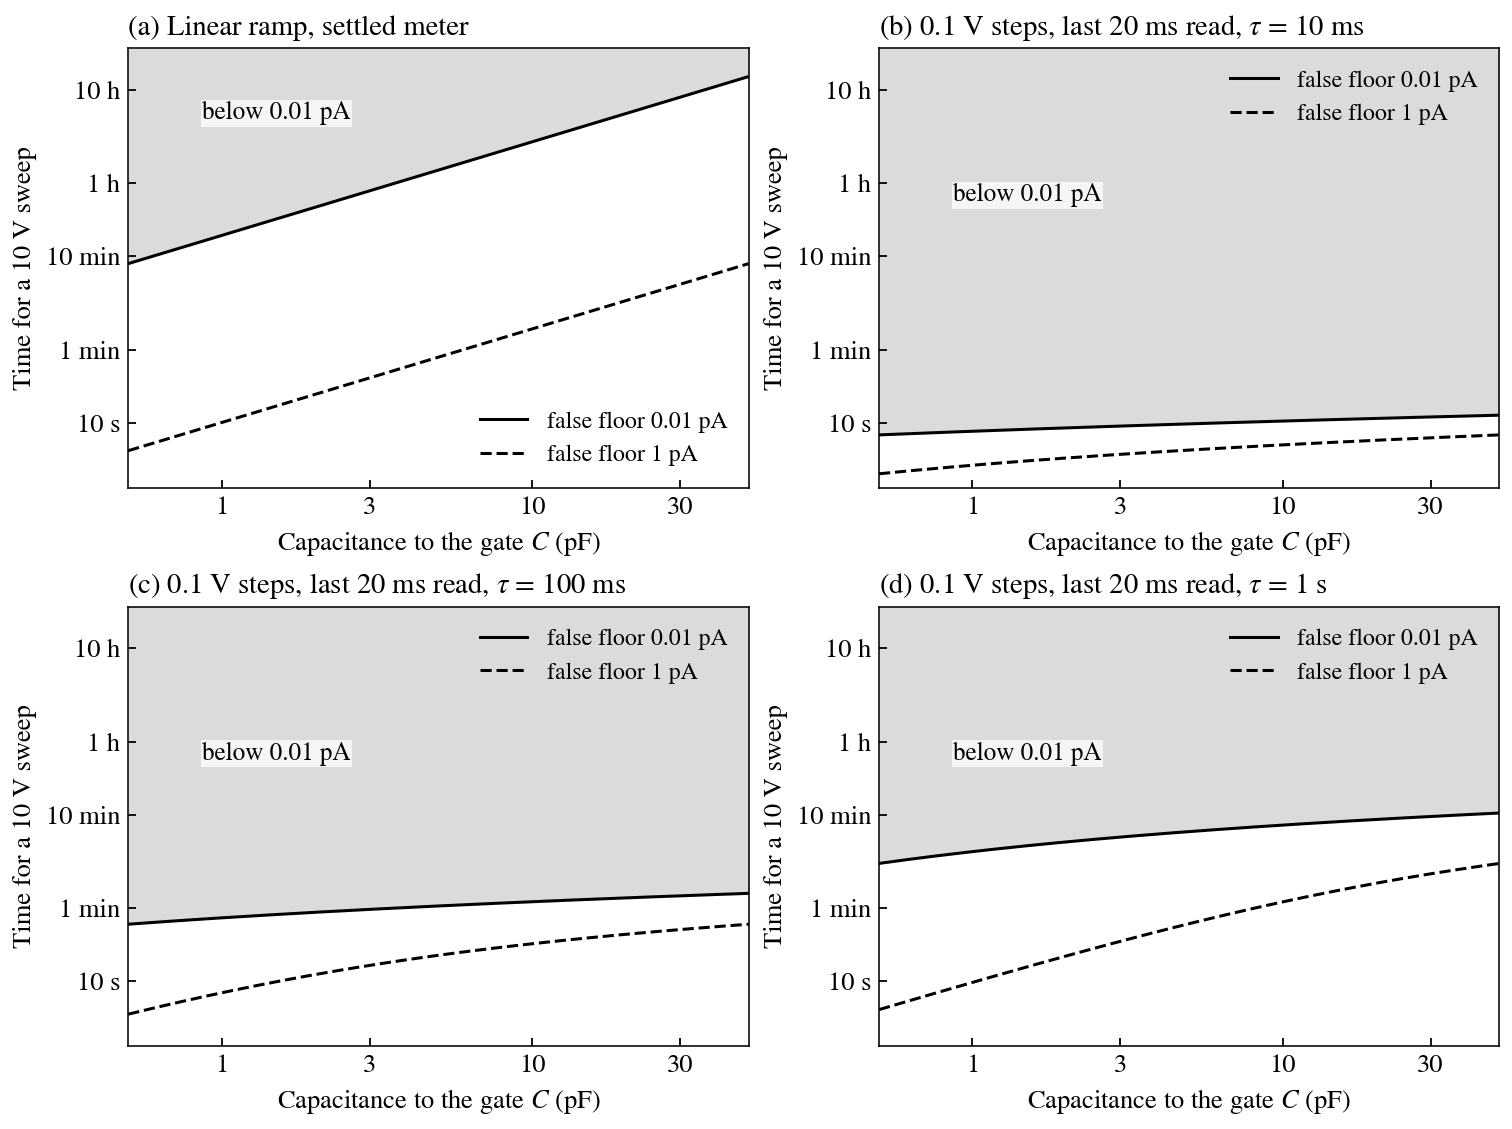

A transistor's off-current decides how long a memory cell or pixel holds its charge. Sweeping the gate, however, also drives a displacement current through the capacitance $C$ between gate and drain lead, and on a logarithmic plot this looks like an off-current.

Suppose you must test 40 transistors in an hour, 90 s each, with $C = 10$ pF and an expected off-current of 0.1 pA. A false floor of one tenth of that is acceptable, so use the solid lines. Go up from 10 pF in each panel: the ramp is out of the question, and the staircase fits the budget only in (b) and (c). If noise calls for a slow meter, choose the response time $\tau$ of (c).

Would smaller contact pads rescue (d)? Follow its solid line to the left edge: it never gets down to 90 s. On a ramp, a tenth of the capacitance means a tenth of the time. On these staircases the false current decays as $e^{-t/\tau}$, so the same reduction saves only about $\tau\ln 10$ per step. Over 100 steps in (c), that is 23 s.

These model times assume a single $\tau$; charge traps or slow polarisation of the insulator require longer waits. Leakage remains at any speed and must be measured separately.